# Three shortcuts for a fading mass enhancement

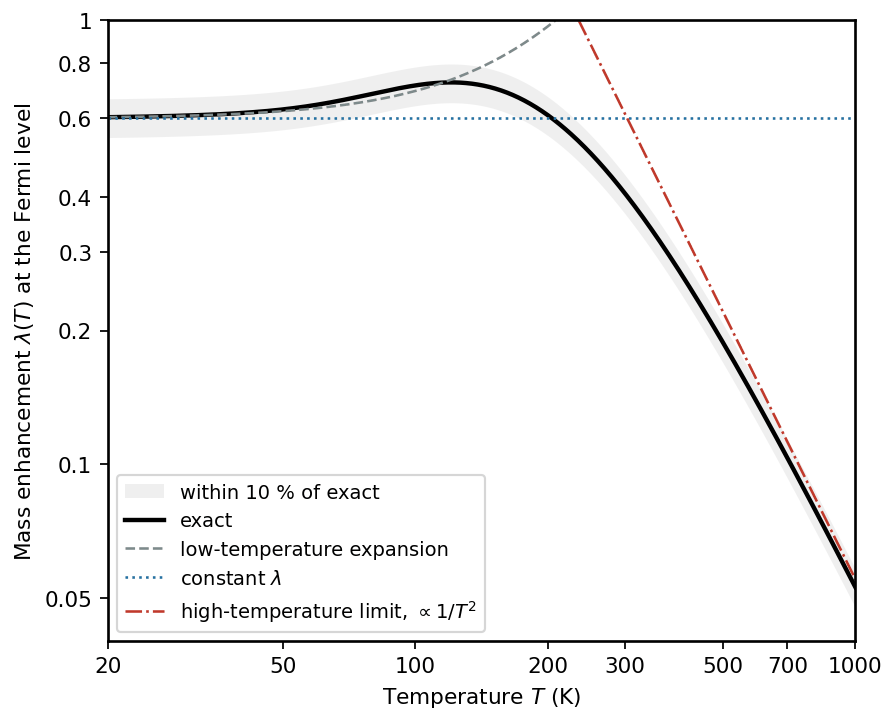

Electrons coupled to phonons of one energy, $\Omega = 40$ meV, move more slowly at the Fermi level: their velocity is the bare one divided by $1+\lambda(T)$. The black curve is the full result of this model, which assumes a flat, very wide band and is not fitted to any material. The other three lines are cheaper options.

## Choosing by temperature

**1. How much does the correction term in the dashed curve gain over a constant $\lambda$?**

It doubles the usable range. Starting from the left, the blue line drops out of the grey band near 70 K, while the dashed curve stays inside until about 140 K.

The gain comes from thermal averaging. Electron energies $x$, measured from the Fermi level, contribute with a factor $\Omega^2/(\Omega^2-x^2)$, which exceeds 1 for $|x|<\Omega$. Mild warming therefore strengthens the enhancement. Beyond $\Omega$ the factor is negative, and this eventually pulls the black curve down. The dashed curve keeps only the first, positive correction, so it has no maximum.

**2. How hot is "high temperature" for the red line?**

It enters the grey band near 650 K, where $k_BT \approx 0.0862\times650 \approx 56$ meV, or $1.4\,\Omega$. For 10 % accuracy, the thermal energy must clearly exceed the phonon energy. Between roughly 230 and 650 K none of the three shortcuts is that accurate, and the full curve is needed.

## Choosing by purpose

**3. The blue line returns to the grey band around 200 K. What can it be used for there?**

For the value of $\lambda(T)$, but not for its change. Follow the black curve from its crossing with the blue line to 300 K, where it reads about 0.41. The velocity at the Fermi level rises by a factor

$$\frac{1+0.60}{1+0.41}\approx1.13 .$$

A constant $\lambda$ predicts no rise at all. The agreement is a crossing of two curves with different slopes, so it supports an estimate at one temperature and nothing about the trend.

**4. Three model systems have the same low-temperature $\lambda=0.6$ but phonon energies of 120, 60 and 15 meV. Which shortcut suits each at 300 K?**

Temperature enters only through $k_BT/\Omega$, so the same figure serves all three if it is read at

$$T_{\rm read}=300\ \mathrm{K}\times\frac{40\ \mathrm{meV}}{\Omega}.$$

This gives 100, 200 and 800 K. At each of these positions, look for the line inside the grey band:

- **120 meV:** the dashed expansion.
- **60 meV:** the constant, for the value alone, as in question 3.
- **15 meV:** the red $1/T^2$ limit.

One room temperature thus calls for three different shortcuts. The phonon energy decides whether 300 K counts as cold or hot.